# Image rejection of a cascaded RC polyphase filter

## Statement

A four-phase RC polyphase filter has $N$ stages in cascade. Stage $k$ consists of four equal resistors $R_k$ and four equal capacitors $C_k$, and its pole frequency is

$$\omega_k=\frac{1}{R_kC_k}.$$

Let $H_-$ be the voltage transfer function for the wanted phase sequence and $H_+$ the one for the image sequence, both at the angular frequency $\omega>0$. Then, for $\omega$ different from every $\omega_k$,

$$\boxed{\;\mathrm{IRR}(\omega)=\left|\frac{H_-}{H_+}\right|=\prod_{k=1}^{N}\left|\frac{\omega+\omega_k}{\omega-\omega_k}\right|\;}$$

At $\omega=\omega_k$ the image response is zero. The ratio contains neither the resistance levels of the stages, nor the source impedance, nor the load admittance. Loading between stages changes $H_-$ and $H_+$ by one common factor, which cancels.

## Premises and conventions

**Signals.** Voltages and currents are complex amplitudes with the time factor $e^{+j\omega t}$. The four phases are numbered $n=0,1,2,3$, and phase indexes are read modulo 4.

**Sequences.** A set of four amplitudes is a sequence of sign $s=\pm1$ if

$$a_{n+1}=js\,a_n .$$

For $s=+1$ each phase leads the preceding one by $\pi/2$, and for $s=-1$ it lags by $\pi/2$. With the wiring given next, $s=-1$ is the wanted sequence and $s=+1$ is the image.

**Wiring.** Let $v_n^{(k)}$ be the node voltages after stage $k$, and $v_n^{(0)}$ those at the filter input. In stage $k$,

- $R_k$ connects the nodes of $v_n^{(k-1)}$ and $v_n^{(k)}$;
- $C_k$ connects the nodes of $v_{n+1}^{(k-1)}$ and $v_n^{(k)}$.

**Matching.** The four resistors of a stage are equal and positive, and so are its four capacitors. Different stages may have different values.

**Terminations.** Each input node is driven by a source voltage $E_n$ through the same impedance $Z_S$, with either $Z_S=0$ or $\operatorname{Re}Z_S>0$. Each output node is loaded by the same admittance $Y_L$ to ground, with $\operatorname{Re}Y_L\ge0$. There are no other elements.

**Transfer function.** For a source set of sign $s$, $H_s=v_n^{(N)}/E_n$. Step 1 shows that this ratio is the same for all four phases.

## Proof

### Step 1. A sequence at the source gives the same sequence at every node

First set all $E_n=0$. By Tellegen's theorem, the sum of branch voltage times conjugate branch current over the whole network is zero. Capacitors contribute imaginary terms, so the real part reads

$$\sum_{k,n}\frac{\left|v_n^{(k-1)}-v_n^{(k)}\right|^2}{R_k}+\operatorname{Re}Z_S\sum_n|I_n|^2+\operatorname{Re}Y_L\sum_n\left|v_n^{(N)}\right|^2=0,$$

where $I_n$ is the current from source $n$ into the filter. No term is negative, so each one vanishes.

If $\operatorname{Re}Z_S>0$, then $I_n=0$ and $v_n^{(0)}=-Z_SI_n=0$. If $Z_S=0$, then $v_n^{(0)}=E_n=0$ directly. The vanishing resistor voltages carry this zero from stage to stage, so all node voltages are zero.

The node equations are linear, with as many equations as unknowns. Since zero sources allow the zero solution alone, every set of sources has one and only one solution.

Now let the sources form a sequence of sign $s$. Renumbering the phases by $n\to n+1$ leaves the network unchanged. Hence the shifted voltages $v_{n+1}^{(k)}$ solve the problem with the shifted sources $E_{n+1}=jsE_n$. By linearity, $js\,v_n^{(k)}$ solves the same problem. The solution is unique, so

$$v_{n+1}^{(k)}=js\,v_n^{(k)}$$

at every level $k$. The currents obey the same relation. One phase therefore describes the whole circuit.

### Step 2. The equations of one stage

Consider one stage and drop its index $k$. Write $V$ and $U$ for the input and output voltages of phase $n$, $I$ for the current entering the stage at input $n$, and $J$ for the current leaving it at output $n$. Let

$$x=\omega RC=\frac{\omega}{\omega_k}.$$

**Output node.** The resistor brings current from input $n$, and the capacitor from input $n+1$, whose voltage is $jsV$:

$$J=\frac{V-U}{R}+j\omega C\,(jsV-U).$$

Multiplication by $R$ and use of $j\cdot js=-s$ give

$$(1-sx)\,V=(1+jx)\,U+RJ. \tag{1}$$

**Input node.** Input $n$ feeds output $n$ through the resistor and output $n-1$ through the capacitor. The voltage of output $n-1$ is $U/(js)=-jsU$, because $1/s=s$. Thus

$$I=\frac{V-U}{R}+j\omega C\,(V+jsU),$$

and therefore

$$RI=(1+jx)\,V-(1+sx)\,U. \tag{2}$$

### Step 3. The sequence sign enters through a scalar

Let $1-sx\ne0$. Equation (1) gives $V$ in terms of $U$ and $J$. Inserting it in (2) gives

$$RI=\frac{(1+jx)^2U+(1+jx)RJ-(1+sx)(1-sx)U}{1-sx}.$$

Since $s^2=1$, the coefficient of $U$ in the numerator is

$$(1+jx)^2-(1-x^2)=1+2jx-x^2-1+x^2=2jx .$$

The sign $s$ has dropped out of it. The two results together are

$$\begin{pmatrix}V\\ I\end{pmatrix}=\frac{1}{1-sx}\,M\begin{pmatrix}U\\ J\end{pmatrix},\qquad
M=\begin{pmatrix}1+jx & R\\[2pt] 2jx/R & 1+jx\end{pmatrix}. \tag{3}$$

The matrix $M$ is the same for both sequences. The distinction between wanted and image lies entirely in the scalar $1/(1-sx)$.

This also fixes how a stage loads its predecessor. If its output is terminated by an admittance $Y$, so that $J=YU$, the ratio of the two rows of (3) is

$$Y_{\mathrm{in}}=\frac{I}{V}=\frac{2jx/R+(1+jx)Y}{1+jx+RY}.$$

The scalar cancels. A stage whose own load is equal for both sequences presents an equal load for both sequences to the stage before it.

### Step 4. The cascade

The output current of one stage is the input current of the next, so the matrices multiply in the order of the stages. At the load $J=Y_LU$, and at the source $E=V+Z_SI$. For $1-sx_k\ne0$ in every stage,

$$E=\frac{D}{\prod_k(1-sx_k)}\;U,\qquad
D=\begin{pmatrix}1&Z_S\end{pmatrix}M_1M_2\cdots M_N\begin{pmatrix}1\\Y_L\end{pmatrix}, \tag{4}$$

where $E$ is the source voltage of the chosen phase and $U$ is now the voltage at the filter output. The factor $D$ does not depend on $s$.

**$D$ is not zero.** Take $s=-1$, for which all factors $1+x_k$ are positive. Start from $U=1$, $J=Y_L$ at the output and construct the voltages and currents backwards with (3). They satisfy all node equations, and the source voltage they require is $D/\prod_k(1+x_k)$. If $D$ were zero, the network would have a nonzero solution with zero sources. Step 1 excludes this.

Hence

$$H_s=\frac{\prod_{k=1}^{N}(1-sx_k)}{D}. \tag{5}$$

**The case $x_k=1$, $s=+1$.** Here the division in Step 3 is not allowed. By Step 1 the node equations have a nonzero determinant for all positive $C_k$, so their solution depends continuously on each $C_k$ at fixed $\omega$ and fixed terminations. The right side of (5) is continuous in $C_k$ as well, because $D\ne0$. Equation (5) therefore extends to $x_k=1$ and gives $H_+=0$ there.

### Step 5. The ratio

From (5), with $s=-1$ for the wanted sequence and $s=+1$ for the image,

$$H_-=\frac{\prod_k(1+x_k)}{D},\qquad H_+=\frac{\prod_k(1-x_k)}{D}.$$

Both have the same denominator. Division and $x_k=\omega/\omega_k$ give

$$\left|\frac{H_-}{H_+}\right|=\prod_{k=1}^{N}\left|\frac{1+x_k}{1-x_k}\right|=\prod_{k=1}^{N}\left|\frac{\omega_k+\omega}{\omega_k-\omega}\right| ,$$

which is the stated result. $\blacksquare$

## Consequences

### What loading changes

For two stages with $Z_S=0$ and $Y_L=0$, the factor $D$ is the upper left element of $M_1M_2$:

$$D=(1+jx_1)(1+jx_2)+2jx_2\frac{R_1}{R_2}.$$

The first term is the product of the denominators of two separate, unloaded stages. The second term is the loading of stage 1 by stage 2. It tends to zero for $R_2/R_1\to\infty$ at fixed $x_1$ and $x_2$. It alters the gain of both sequences equally and leaves their ratio as it was.

### Loads between phases

The result also holds if equal admittances $Y_d$ are added between the opposite outputs 0 and 2 and between 1 and 3. For either sequence $U_{n+2}=(js)^2U_n=-U_n$, so the additional current leaving output $n$ is

$$Y_d\,(U_n-U_{n+2})=2Y_dU_n .$$

For $\operatorname{Re}Y_d\ge0$ the dissipation argument of Step 1 remains valid, and in the sequence equations $Y_L$ is replaced by $Y_L+2Y_d$.

### A common error of the RC products

Let every product $R_kC_k$ be multiplied by the same factor $\lambda>0$. Then every $x_k$ becomes $\lambda x_k$, and the rejection at $\omega$ equals that of the original filter at $\lambda\omega$. In terms of the function

$$g(x)=\left|\frac{1+x}{1-x}\right|=\left|\coth\!\left(\tfrac12\ln x\right)\right|,$$

the rejection is $\prod_k g(\lambda x_k)$. The function obeys $g(1/x)=g(x)$.

Suppose the design poles are placed symmetrically about $\omega$ on a logarithmic axis, so that replacing each $x_k$ by $1/x_k$ reproduces the same set. Then

$$\prod_k g(x_k/\lambda)=\prod_k g(\lambda/x_k)=\prod_k g(\lambda x_k).$$

The factors $\lambda$ and $1/\lambda$ give the same rejection at $\omega$.

### Quadrature accuracy of an LO generator

A differential oscillator signal contains both sequences with equal magnitude. The filter turns it into a quadrature signal by suppressing one of them. Define the signed ratio

$$\rho=\frac{H_+}{H_-}=\prod_{k=1}^{N}\frac{\omega_k-\omega}{\omega_k+\omega}.$$

It is real because $D$ cancels, and $|\rho|<1$ because each factor has magnitude below 1.

**Two driven inputs.** Let $E=(A,0,-A,0)$, where the two zero sources retain the impedance $Z_S$. This set is

$$E_n=\frac A2\left[j^{\,n}+(-j)^n\right].$$

The output is $U_n=\tfrac A2\left[H_+j^{\,n}+H_-(-j)^n\right]$, so

$$\frac{U_1}{U_0}=\frac{jH_+-jH_-}{H_++H_-}=-j\,\frac{1-\rho}{1+\rho}. \tag{6}$$

The two outputs are exactly in quadrature under the stated premises. The residual image appears as an amplitude ratio different from 1.

**Four driven inputs.** Let $E=(A,A,-A,-A)$. This set is

$$E_n=\frac A2\left[(1-j)\,j^{\,n}+(1+j)(-j)^n\right].$$

The ratio of the image coefficient to the wanted one is $(1-j)/(1+j)=-j$. At the output the corresponding ratio is $-j\rho$, which takes the place of $\rho$ in (6):

$$\frac{U_1}{U_0}=-j\,\frac{1+j\rho}{1-j\rho}=-j\,e^{\,2j\arctan\rho}. \tag{7}$$

The amplitudes are now equal, and the residual image appears as a phase error $2\arctan\rho$.

## Numerical illustration: three-stage generator at 5 GHz

A model generator has three stages with assumed design poles at 4, 5 and 6.25 GHz. They are symmetric about 5 GHz on a logarithmic axis, since the product of the outer two equals the square of the middle one. The assumed resistors are 100, 200 and 400 Ω. All capacitors are assumed to exceed their design values by the common factor $\lambda=$ 1.15. The assumed terminations are a source resistance of 50 Ω and a load capacitance of 20 fF per phase.

The actual capacitors are $C_k=\lambda/(2\pi R_kf_k^{\mathrm{design}})$, and the actual poles are $f_k=1/(2\pi R_kC_k)$. At $f=$ 5 GHz the stages contribute:

| Stage | $C_k$ (fF) | $f_k$ (GHz) | $x_k=f/f_k$ | $\lvert(f+f_k)/(f-f_k)\rvert$ |
|---|---|---|---|---|
| 1 | 458 | 3.48 | 1.44 | 5.57 |
| 2 | 183 | 4.35 | 1.15 | 14.3 |
| 3 | 73.2 | 5.43 | 0.920 | 24 |

The product of the last column is

$$\mathrm{IRR}=\left|\frac{H_-}{H_+}\right|,$$

with the value 1920, or 65.7 dB from $20\log_{10}\mathrm{IRR}$. By the logarithmic symmetry of the design poles, capacitors multiplied by $1/\lambda$ instead of $\lambda$ give the same rejection.

The common capacitor factor $\lambda$ is varied in the plot of the signed image ratio $\rho=H_+/H_-$, with the frequency held at 5 GHz and the design poles unchanged. The ratio passes through zero at $\lambda=$ 0.800, 1 and 1.25, where one of the actual poles coincides with the signal frequency. At the two marked factors, 0.870 and 1.15, it has opposite signs but equal magnitude, and hence the same rejection $1/|\rho|$.

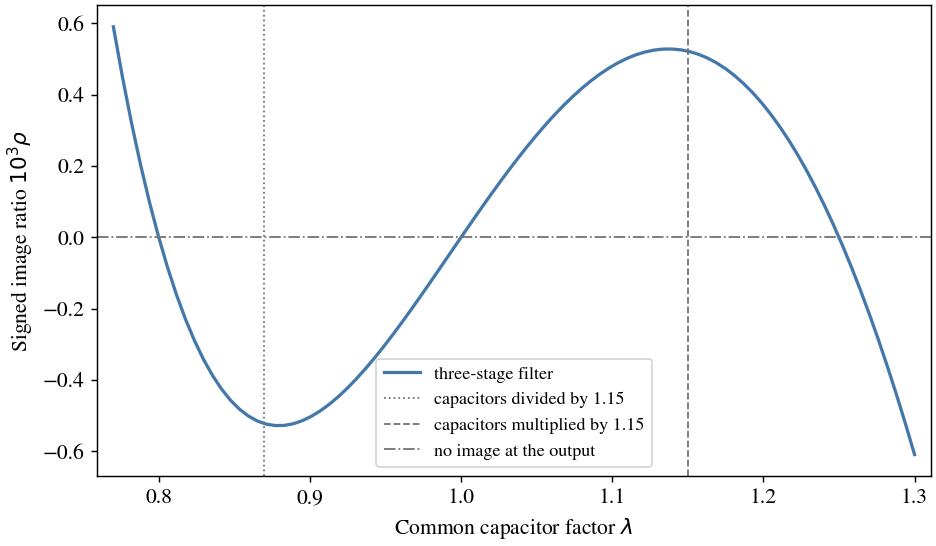

The loaded gain follows from (4) and (5) with $Z_S=R_S$ and $Y_L=j\omega C_L$. For the wanted sequence it is $|H_-|=$ 0.688. Multiplying the gains of three separate, unloaded stages, $\prod_k(1+x_k)/|1+jx_k|$, would give 2.77. Loading thus lowers the wanted gain in this model, while the image rejection retains the value computed from the poles.

The signed image ratio is $\rho=$ 5.22 × 10⁻⁴. With two driven inputs, (6) gives an amplitude ratio $|U_1/U_0|=$ 0.99896 and no phase error. With four driven inputs, (7) gives equal amplitudes and a phase error of 0.00104 rad.